\section*{Two branches at a fold}

\textbf{Student.} A semiclassical wavefunction diverges where neighbouring trajectories cross. How can it then fix the phase with which the wave comes out again?

\textbf{Lecturer.} We need a solution that stays finite there, and we shall build it in two ways. Take a particle of mass $m$ in $d$ dimensions, with time dependence $e^{-iEt/\hbar}$ and a real analytic potential $V$:
\begin{equation}\label{se}
-\hbar^2\nabla^2\psi = P^2\psi,\qquad P^2 = 2m(E-V).
\end{equation}
Inserting $\psi = Ae^{iS/\hbar}$ and collecting the orders $\hbar^0$ and $\hbar^1$ gives
\begin{equation}\label{wkb}
(\nabla S)^2 = P^2,\qquad 2\nabla S\cdot\nabla A + A\nabla^2S = 0.
\end{equation}
The second equation conserves the flux $A^2\nabla S/m$ of a family of classical trajectories. The family, an invariant torus or a scattered beam, fills a $d$-dimensional Lagrangian manifold $\Lambda$ in phase space, on which $S = \int\mathbf p\cdot d\mathbf q$ is locally independent of the path. We take $\Lambda$ and the positive density of trajectories on it to be analytic and independent of $\hbar$.

\textbf{Student.} What makes a crossing a fold?

\textbf{Lecturer.} Split the position into one coordinate $x$ and the rest, $y$, and call $p$ the momentum conjugate to $x$. Suppose that $(p,y)$ are coordinates on $\Lambda$, so that $x = X(p,y)$ there. With subscripts $p$, $x$, $y$ denoting partial derivatives, a fold is where
\begin{equation}\label{fold}
X_p = 0,\qquad X_{pp}\neq 0.
\end{equation}
Its image in position space is the caustic. Since $X$ has an extremum in $p$, the equation $X = x$ has two real roots on one side, the lit side, and none on the other, the shadow. The roots are the two branches. Their actions $S_1 > S_2$ are measured from a common origin on $\Lambda$, and their positive amplitudes $A_1$, $A_2$ belong to the same flux.

We shall show that trajectories run from branch 2 to branch 1, and that on the lit side, as $\hbar\to0$ and up to a constant factor,
\begin{equation}\label{two}
\psi\simeq A_1e^{iS_1/\hbar - i\pi/4} + A_2e^{iS_2/\hbar + i\pi/4}.
\end{equation}
We shall also show that the form which holds through the caustic is
\begin{equation}\label{uni}
\begin{aligned}
\psi\simeq\sqrt\pi\,e^{i(S_1+S_2)/2\hbar}\big[&(A_1+A_2)\,z^{1/4}\mathrm{Ai}(-z)\\
&+ i(A_1-A_2)\,z^{-1/4}\mathrm{Ai}'(-z)\big],
\end{aligned}
\end{equation}
with
\begin{equation}\label{z}
z = \left[\frac{3(S_1-S_2)}{4\hbar}\right]^{2/3}.
\end{equation}
A prime is the derivative with respect to the argument, and $\mathrm{Ai}$ is the solution of $f''(s) = sf(s)$ that behaves for $s\to+\infty$ as
\begin{equation}\label{decay}
\mathrm{Ai}(s)\simeq\frac{s^{-1/4}}{2\sqrt\pi}\exp\left(-\tfrac23s^{3/2}\right).
\end{equation}

\section*{First derivation: the mixed representation}

\textbf{Student.} If $x$ is a bad coordinate on $\Lambda$, will a Fourier transform not just move the divergence elsewhere?

\textbf{Lecturer.} It moves it to where $(p,y)$ fail as coordinates, and by our premise the fold is not such a place. Write
\begin{equation}\label{ft}
\psi(x,y) = \frac{1}{\sqrt{2\pi\hbar}}\int a(p,y)\,e^{i[W(p,y)+px]/\hbar}\,dp.
\end{equation}
On the mixed wavefunction $ae^{iW/\hbar}$ the position $x$ acts as $i\hbar\partial_p$. Put $X = -W_p$, which we shall identify with the earlier $X$. Moving the exponential to the left turns $i\hbar\partial_p$ into $X + i\hbar\partial_p$, so
\begin{equation}
V(i\hbar\partial_p,y)\,ae^{iW/\hbar} = e^{iW/\hbar}\left[Va + i\hbar\left(V_xa_p + \tfrac12V_{xx}X_pa\right) + O(\hbar^2)\right],
\end{equation}
with $V$ and its derivatives taken at $(X,y)$. For a power of $x$, the term in $a_p$ comes from the derivative acting on $a$, and the term in $X_p$ from its acting on a factor $X$ to its right. The power series of $V$ gives the general case. After adding the kinetic energy, the orders $\hbar^0$ and $\hbar^1$ read
\begin{equation}\label{hj}
\frac{p^2+|W_y|^2}{2m} + V(X,y) = E,
\end{equation}
\begin{equation}\label{cont}
\partial_p(a^2\dot p) + \nabla_y\cdot(a^2\dot y) = 0,\qquad \dot p = -V_x,\quad \dot y = W_y/m.
\end{equation}
Equation \eqref{hj} is solved by the Legendre transform $W = S - pX$ on $\Lambda$, for which $W_p = -X$ and $W_y$ is the momentum conjugate to $y$. Equation \eqref{cont} makes $a^2\,dp\,dy$ the conserved measure of trajectories. The same measure is $A^2\,dx\,dy$, so at the root $p_j$
\begin{equation}\label{amp}
A_j = \frac{a(p_j,y)}{|X_p(p_j,y)|^{1/2}}.
\end{equation}
The divergence of $A_j$ is that of a Jacobian, while $a$ and $W$ are analytic at the fold.

\textbf{Student.} But $a$ is real. Where does a phase come from?

\textbf{Lecturer.} It comes from transforming back. Confine the integral \eqref{ft} with a smooth cutoff that equals one around both roots. The phase is not stationary where the cutoff varies, so the choice of cutoff changes $\psi$ by less than any power of $\hbar$. The phase $\Phi = W + px$ has
\begin{equation}
\Phi_p = x - X,\qquad \Phi_{pp} = -X_p.
\end{equation}
Its stationary points are therefore the two branches, and there $\Phi = S_j$. The method of stationary phase replaces the neighbourhood of each by a Fresnel integral,
\begin{equation}
\int_{-\infty}^{\infty}e^{i\kappa v^2/2\hbar}\,dv = \sqrt{\frac{2\pi\hbar}{|\kappa|}}\;e^{i(\pi/4)\,\mathrm{sgn}\,\kappa},
\end{equation}
with $\kappa = -X_p$. By \eqref{amp} each branch contributes $A_je^{iS_j/\hbar}$ times $e^{-i(\pi/4)\,\mathrm{sgn}\,X_p}$. The root with $X_p > 0$ is a maximum of $\Phi$, the other is a minimum, and $\Phi$ is monotonic between them. The maximum thus has the larger action and is branch 1, which proves \eqref{two}.

\textbf{Student.} That is a difference of $\pi/2$. If the particle ran from branch 1 to branch 2, it would be a gain instead of a loss.

\textbf{Lecturer.} The equations of motion exclude that. Differentiate \eqref{hj} twice with respect to $p$, using $W_{yp} = -X_y$:
\begin{equation}
\frac{1+|X_y|^2}{m} - \dot y\cdot X_{py} + V_{xx}X_p^2 + V_xX_{pp} = 0.
\end{equation}
The second and fourth terms add up to minus the time derivative of $X_p$ along a trajectory, so
\begin{equation}\label{cross}
\frac{dX_p}{dt} = \frac{1+|X_y|^2}{m} + V_{xx}X_p^2.
\end{equation}
At the fold the right side is positive. Each trajectory therefore crosses from $X_p < 0$ to $X_p > 0$, from branch 2 to branch 1, and its extra phase drops from $+\pi/4$ to $-\pi/4$. This loss of $\pi/2$ is the Maslov phase.

Take now a closed loop on an invariant torus whose caustic crossings are all folds, and let $\mu$ count the crossings from 2 to 1 minus those from 1 to 2. The phase gained round the loop is $\oint\mathbf p\cdot d\mathbf q/\hbar - \mu\pi/2$, so a single-valued $\psi$ requires
\begin{equation}
\oint\mathbf p\cdot d\mathbf q = 2\pi\hbar\left(N + \frac{\mu}{4}\right),\qquad N\ \text{an integer}.
\end{equation}

\textbf{Student.} You promised a finite solution, and \eqref{two} still diverges.

\textbf{Lecturer.} The integral is finite; the divergence entered when we treated its stationary points separately. The theorem of Chester, Friedman and Ursell treats them together. If two stationary points of an analytic phase merge with a nonzero third derivative, an invertible change of variable $p\to u$, analytic in the parameters too, makes the phase a cubic. Here $\Phi_{ppp} = -X_{pp}\neq0$, so
\begin{equation}\label{cubic}
\Phi = \theta + \zeta u - \tfrac13u^3,
\end{equation}
with $\theta$ and $\zeta$ analytic in $(x,y)$ and $\zeta < 0$ in the shadow. On the lit side the maximum is at $u = \sqrt\zeta$ and the minimum at $u = -\sqrt\zeta$. Equating the values there to $S_1$ and $S_2$ gives
\begin{equation}\label{tz}
\theta = \tfrac12(S_1+S_2),\qquad \tfrac43\zeta^{3/2} = S_1-S_2,\qquad \zeta = \hbar^{2/3}z.
\end{equation}
Divide the new amplitude by $\zeta-u^2$, with a linear remainder:
\begin{equation}\label{div}
a\left|\frac{dp}{du}\right| = g_0 + g_1u + (\zeta-u^2)\,r(u).
\end{equation}

\textbf{Student.} Near the fold $u$ is small. Why should we keep $g_1u$ and drop the last term?

\textbf{Lecturer.} The factor $\zeta-u^2$ is the derivative of the phase, so an integration by parts replaces the last term by $i\hbar r'(u)$. This is an amplitude of the same kind with an extra factor $\hbar$, and it corrects $g_0$ and $g_1$ at order $\hbar$. The term $g_1u$ does not vanish at separated stationary points and contributes there at leading order.

Two integrals remain. Airy's integral $2\pi\mathrm{Ai}(s) = \int e^{i(sv+v^3/3)}dv$ with $u = -\hbar^{1/3}v$ gives the first, and applying $-i\hbar\partial_\zeta$ to it gives the second:
\begin{equation}
\begin{aligned}
\int e^{i(\zeta u-u^3/3)/\hbar}\,du &= 2\pi\hbar^{1/3}\mathrm{Ai}(-z),\\
\int u\,e^{i(\zeta u-u^3/3)/\hbar}\,du &= 2\pi i\hbar^{2/3}\mathrm{Ai}'(-z).
\end{aligned}
\end{equation}
Hence
\begin{equation}\label{gform}
\psi\simeq\sqrt{2\pi}\,e^{i\theta/\hbar}\left[\hbar^{-1/6}g_0\,\mathrm{Ai}(-z) + i\hbar^{1/6}g_1\,\mathrm{Ai}'(-z)\right].
\end{equation}
To find the coefficients, differentiate \eqref{cubic} twice with respect to $u$ at a stationary point, which gives $|X_p|(dp/du)^2 = 2\sqrt\zeta$. Equations \eqref{amp} and \eqref{div} then give $g_0\pm g_1\sqrt\zeta = \sqrt2\,\zeta^{1/4}A_{1,2}$, or
\begin{equation}
g_0 = \frac{\zeta^{1/4}(A_1+A_2)}{\sqrt2},\qquad g_1 = \frac{\zeta^{-1/4}(A_1-A_2)}{\sqrt2}.
\end{equation}
With $\zeta^{1/4} = \hbar^{1/6}z^{1/4}$, equation \eqref{gform} becomes \eqref{uni}. The functions $g_0$ and $g_1$ are analytic, so the result is finite on the caustic and continues into the shadow.

\section*{Second derivation: a comparison equation}

\textbf{Student.} All of that rests on a Fourier integral and on stationary phase. Can you do without both?

\textbf{Lecturer.} We can stay in position space and start again from \eqref{se}, \eqref{wkb} and \eqref{fold}. Let $f$ be any solution of $f'' = sf$. Let $\theta$, $\zeta$, $b_0$, $b_1$ be unknown functions of position, independent of $\hbar$, and try
\begin{equation}\label{ans}
\begin{gathered}
\psi = e^{i\theta/\hbar}(b_0F + b_1K),\\
F = f(-\zeta/\hbar^{2/3}),\qquad K = i\hbar^{1/3}f'(-\zeta/\hbar^{2/3}).
\end{gathered}
\end{equation}

\textbf{Student.} Then you have assumed the answer.

\textbf{Lecturer.} I have assumed a form, which the wave equation must still accept, and I have not chosen $f$. The equation for $f$ makes the pair close under differentiation: $-i\hbar\partial_\zeta F = K$ and $-i\hbar\partial_\zeta K = \zeta F$. Applying $-i\hbar\nabla$ twice to \eqref{ans} therefore gives
\begin{equation}\label{res}
\begin{aligned}
(-\hbar^2\nabla^2-P^2)\psi &= e^{i\theta/\hbar}(R_0F + R_1K),\\
R_0 &= Db_0 + 2\zeta Qb_1 - i\hbar T_0 - \hbar^2\nabla^2b_0,\\
R_1 &= Db_1 + 2Qb_0 - i\hbar T_1 - \hbar^2\nabla^2b_1,
\end{aligned}
\end{equation}
where
\begin{equation}
\begin{aligned}
D &= (\nabla\theta)^2 + \zeta(\nabla\zeta)^2 - P^2,\qquad Q = \nabla\theta\cdot\nabla\zeta,\\
T_0 &= 2\nabla\theta\cdot\nabla b_0 + b_0\nabla^2\theta + 2\zeta\nabla\zeta\cdot\nabla b_1 + b_1\left[\zeta\nabla^2\zeta + (\nabla\zeta)^2\right],\\
T_1 &= 2\nabla\theta\cdot\nabla b_1 + b_1\nabla^2\theta + 2\nabla\zeta\cdot\nabla b_0 + b_0\nabla^2\zeta.
\end{aligned}
\end{equation}
We require $D = Q = 0$ and $T_0 = T_1 = 0$, which removes the orders $\hbar^0$ and $\hbar^1$.

\textbf{Student.} How are four coupled equations easier than the two we began with?

\textbf{Lecturer.} They decouple where $\zeta > 0$. Define
\begin{equation}
S_\pm = \theta\pm\tfrac23\zeta^{3/2},\qquad A_\pm = \zeta^{-1/4}\left(b_0\pm\sqrt\zeta\,b_1\right).
\end{equation}
Since $\nabla S_\pm = \nabla\theta\pm\sqrt\zeta\,\nabla\zeta$, we have $(\nabla S_\pm)^2 - P^2 = D\pm2\sqrt\zeta\,Q$. Once $Q = 0$, we also have
\begin{equation}
2\nabla S_\pm\cdot\nabla A_\pm + A_\pm\nabla^2S_\pm = \zeta^{-1/4}\left(T_0\pm\sqrt\zeta\,T_1\right),
\end{equation}
because the term $\pm A_\pm(\nabla\zeta)^2/(2\sqrt\zeta)$ from $\nabla^2S_\pm$ cancels the one from differentiating $\zeta^{-1/4}$. The four equations are thus two copies of \eqref{wkb}. They are solved by $S_+ = S_1$, $S_- = S_2$, $A_+ = c_1A_1$ and $A_- = c_2A_2$, with complex constants $c_1$, $c_2$, since the amplitude equation is linear. It follows that $\theta = (S_1+S_2)/2$, that $\zeta = \hbar^{2/3}z$ with $z$ from \eqref{z}, and that
\begin{equation}\label{b}
b_0 = \tfrac12\zeta^{1/4}(c_1A_1 + c_2A_2),\qquad b_1 = \tfrac12\zeta^{-1/4}(c_1A_1 - c_2A_2).
\end{equation}

\textbf{Student.} Now the ratio $c_1/c_2$ is free, so there is no definite Maslov phase. And the amplitudes are still infinite on the caustic.

\textbf{Lecturer.} Requiring regular coefficients settles both points. By \eqref{fold} and the Morse lemma, $\Lambda$ has an analytic coordinate $\tau$ such that
\begin{equation}
x = x_c(y) + \sigma\tau^2,\qquad \sigma = \pm1,
\end{equation}
and the two branches over one position are $\tau$ and $-\tau$. The momentum is $p = p_c + \lambda\tau + \dots$, with $\lambda\neq0$ because $p$ is a coordinate too. At fixed $y$ we have $\partial S/\partial\tau = 2\sigma\tau p$, so the odd part of $S$ begins with $\frac23\sigma\lambda\tau^3$. Orient $\tau$ so that $\sigma\lambda > 0$, which puts branch 1 at $\tau > 0$.

Then $\theta$ is the even part of $S$, and $\zeta$ is $\tau^2$ times a positive even function. An even analytic function of $\tau$ is analytic in $\tau^2 = \sigma(x-x_c)$. Hence $\theta$ and $\zeta$ continue into the shadow, and $\nabla\zeta\neq0$ on the caustic.

The density on $\Lambda$ in these coordinates is $A^2|\partial x/\partial\tau| = 2|\tau|A^2$, which is analytic and positive. So is $B(\tau) = \zeta^{1/4}A$, and \eqref{b} becomes
\begin{equation}
b_0 = \frac{c_1B(\tau) + c_2B(-\tau)}{2},\qquad b_1 = \frac{c_1B(\tau) - c_2B(-\tau)}{2\sqrt\zeta}.
\end{equation}
As $\sqrt\zeta$ vanishes like $\tau$, the coefficient $b_1$ diverges unless $c_1 = c_2$. With $c_1 = c_2 = 1$ both coefficients are even and analytic in $\tau$. They continue into the shadow, and the four equations continue with them.

\textbf{Student.} That still leaves $f$ arbitrary.

\textbf{Lecturer.} The shadow fixes it. There $\zeta < 0$, and the argument of $f$ tends to $+\infty$ as $\hbar\to0$. A solution that is not proportional to $\mathrm{Ai}$ grows exponentially, and we demand decay where no trajectory goes. With the normalisation $f = 2\sqrt\pi\,\hbar^{-1/6}\mathrm{Ai}$, equations \eqref{ans} and \eqref{b} give \eqref{uni}.

\textbf{Student.} To extract the $\pi/4$ you need $\mathrm{Ai}$ at large negative argument. If that comes from stationary phase, the second route borrows from the first.

\textbf{Lecturer.} It follows from the differential equation. By the Liouville--Green theorem, \eqref{decay} and its derivative hold for large complex $s$ in closed sectors within $|\arg s| < \pi$. Moreover,
\begin{equation}
\mathrm{Ai}(-z) = e^{i\pi/3}\mathrm{Ai}(ze^{i\pi/3}) + e^{-i\pi/3}\mathrm{Ai}(ze^{-i\pi/3}).
\end{equation}
Both sides solve $w'' = -zw$, and they have the same value and slope at $z = 0$ because $2\cos(\pi/3) = 1$ and $2\cos(2\pi/3) = -1$. Insert \eqref{decay} in the first term. The factor $s^{-1/4}$ supplies $e^{-i\pi/12}$, which combines with $e^{i\pi/3}$ into $e^{i\pi/4}$. The exponential becomes $e^{-i\xi}$, with $\xi = \frac23z^{3/2} = (S_1-S_2)/2\hbar$. The second term is the complex conjugate, so for $z\gg1$
\begin{equation}
\mathrm{Ai}(-z)\simeq\frac{\cos(\xi-\pi/4)}{\sqrt\pi\,z^{1/4}},\qquad \mathrm{Ai}'(-z)\simeq\frac{z^{1/4}\sin(\xi-\pi/4)}{\sqrt\pi}.
\end{equation}
Equation \eqref{uni} then reduces to
\begin{equation}
\psi\simeq e^{i\theta/\hbar}\left[A_1e^{i(\xi-\pi/4)} + A_2e^{-i(\xi-\pi/4)}\right],
\end{equation}
which is \eqref{two}. The direction of travel follows from $Q = 0$: along a trajectory
\begin{equation}
m\frac{d\zeta}{dt} = \nabla S_\pm\cdot\nabla\zeta = \pm\sqrt\zeta\,(\nabla\zeta)^2.
\end{equation}
Branch 2 approaches the caustic and branch 1 leaves it, so the phase lost is again $\pi/2$.

\section*{What each route assumes}

\textbf{Student.} The formulas agree. Are the premises the same?

\textbf{Lecturer.} Three are shared. The potential, the manifold and its density are analytic. The region considered contains one fold and no further branch. The limit is $\hbar\to0$ with the classical data fixed. Neither route restricts $z$ in \eqref{uni}, whereas \eqref{two} needs $z\gg1$. Since $\zeta$ vanishes linearly with the distance from the caustic, $|z| < 1$ is a layer whose thickness scales as $\hbar^{2/3}$, and by \eqref{gform} the intensity on the caustic scales as $\hbar^{-1/3}$.

The first route assumes in addition that $\psi$ is a superposition, over real $p$, of a single smooth wave $ae^{iW/\hbar}$. Its tools are stationary phase and the cubic normal form. The Hamiltonian enters in determining $W$ and $a$ and in the direction of crossing \eqref{cross}. The passage from \eqref{ft} to \eqref{uni} uses nothing but the form of the integral.

The second route assumes the differential equation \eqref{se}, the form \eqref{ans}, regular coefficients and decay in the shadow. Its tools are the Morse lemma and the Liouville--Green theorem. It delivers a local solution up to the explicit $\hbar^2$ terms of \eqref{res}.

\textbf{Student.} So the first route needs no boundary condition?

\textbf{Lecturer.} It has one built in. In the shadow the integral \eqref{ft} has no real stationary point and is smaller than any power of $\hbar$, so the growing solution never enters. Likewise, the single smooth amplitude $a$ does the work of the condition $c_1 = c_2$. The premise $X_{pp}\neq0$ makes the phase cubic in the first route and makes $x-x_c$ quadratic in $\tau$ in the second.

\section*{A surface rainbow: H$_2$ on LiF(001)}

\textbf{Student.} A rainbow in surface scattering is a caustic in direction. Why should a formula for a caustic in position apply?

\textbf{Lecturer.} It applies to a model whose amplitude is an integral of the same form. Treat H$_2$ as a structureless particle of mass 2.016 amu, arriving along the normal with energy 400 meV and wavenumber $k$ = 19.6 \AA$^{-1}$. The compiled room-temperature lattice constant of rock-salt LiF is 4.028 \AA{} (\emph{Compression behavior of lithium fluoride}, NSF PAR). Dividing by $\sqrt2$ gives the period along $[110]$, $L$ = 2.85 \AA. Assume a rigid profile corrugated along this axis alone,
\begin{equation}
h(x) = h_0(\cos\chi + \eta\cos2\chi),\qquad \chi = 2\pi x/L,
\end{equation}
with assumed values $h_0$ = 0.1 \AA{} and $\eta$ = 0.1. Model the reflection as a phase screen: the wave leaves the surface plane as $e^{-2ikh(x)}$, the phase of the path saved by turning at height $h$. The amplitude of diffraction order $n$ is its Fourier coefficient,
\begin{equation}\label{cn}
C_n = \frac1{2\pi}\int_0^{2\pi}e^{i\varphi}\,d\chi,\qquad \varphi = -n\chi - \beta(\cos\chi + \eta\cos2\chi),
\end{equation}
where $\beta = 2kh_0$ = 3.93 plays the part of $1/\hbar$. The phase is stationary where
\begin{equation}
\nu(\chi)\equiv\beta(\sin\chi + 2\eta\sin2\chi) = n,
\end{equation}
and the ray from $\chi$ leaves at an angle $\gamma$ to the normal with $\sin\gamma = 2\pi\nu/kL$. For $0 < \eta < 1/4$, the function $\nu$ is positive on $(0,\pi)$ and has one maximum, the rainbow, at
\begin{equation}
\cos\chi_r = \frac{\sqrt{1+128\eta^2}-1}{16\eta}.
\end{equation}
In the model $\nu_r$ = 4.20 and $\gamma_r$ = 28.1 degrees. Each order with $0 < n < \nu_r$ has two stationary points, $\chi_2 < \chi_r < \chi_1$. Since $\varphi'' = \nu'$ is negative at $\chi_1$, that point is the maximum and is branch 1. Equations \eqref{two} and \eqref{uni} apply with
\begin{equation}
S_j/\hbar\to\varphi(\chi_j),\qquad A_j = \left[2\pi|\nu'(\chi_j)|\right]^{-1/2}.
\end{equation}

\textbf{Student.} Where has ray 1 lost its $\pi/2$, if the rainbow is at infinity?

\textbf{Lecturer.} At height $Z$ the ray from $x$ has reached $x + Z\tan\gamma$, and neighbours cross where $1 + Z\,d(\tan\gamma)/dx = 0$. This has a solution $Z > 0$ when $\nu' < 0$. Ray 1 therefore touches a caustic on its way out and ray 2 does not. The height of contact tends to infinity as $\chi_1\to\chi_r$.

The table compares the model's intensities $|C_n|^2$ from numerical integration of \eqref{cn} with the asymptotic forms.

\begin{center}
\begin{tabular}{ccccc}
$n$ & integral & uniform & without $\mathrm{Ai}'$ & two branches\\ \hline
1 & 0.0090 & 0.0087 & 0.0028 & 0.0100\\
2 & 0.1293 & 0.1272 & 0.1260 & 0.1232\\
3 & 0.1679 & 0.1671 & 0.1671 & 0.1915\\
4 & 0.0783 & 0.0791 & 0.0789 & 0.2339
\end{tabular}
\end{center}

The largest distance between the uniform and the integrated complex amplitudes is 0.0065. The order $n = 4$ lies just inside the rainbow, at $z$ = 0.141, and there the two-branch formula gives more than twice the integrated intensity.

\textbf{Student.} In \eqref{gform} the $\mathrm{Ai}'$ term carries an extra factor $\hbar^{1/3}$. Could we not drop it?

\textbf{Lecturer.} That counting holds at fixed $z$, while for large $z$ the ratio of the envelopes of $\mathrm{Ai}'$ and $\mathrm{Ai}$ grows as $z^{1/2} = \zeta^{1/2}\hbar^{-1/3}$ and cancels the factor. At $n = 1$, dropping the term leaves less than half of the intensity. The two terms of \eqref{uni} are in quadrature, and $\mathrm{Ai}$ and $\mathrm{Ai}'$ have no common zero, since a solution of $f'' = sf$ with zero value and slope vanishes identically. With $A_1\neq A_2$, the $\mathrm{Ai}'$ term therefore keeps the intensity from falling to zero between the fringes of the rainbow.

Dropping the $\mathrm{Ai}'$ term opens a zero near $n = 1$, as we see by plotting the three asymptotic intensities against a continuous $n$, at $\beta$ = 3.93 and $\eta$ = 0.1, with the integrated orders as points. The two-branch formula keeps that minimum finite but diverges as $n$ approaches the rainbow at $\nu_r$ = 4.20. Only the full uniform form follows the points at both ends.

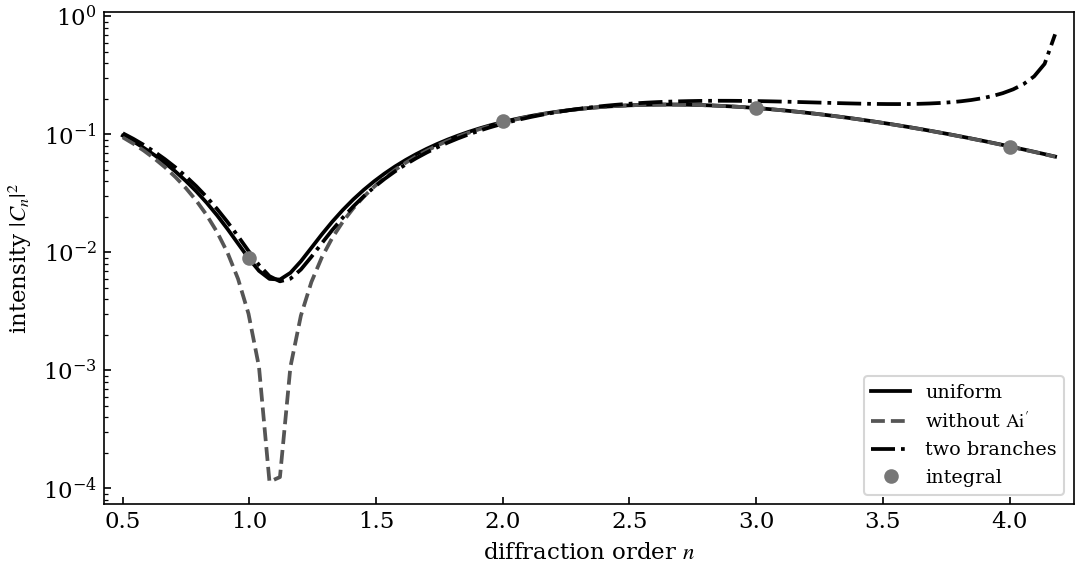

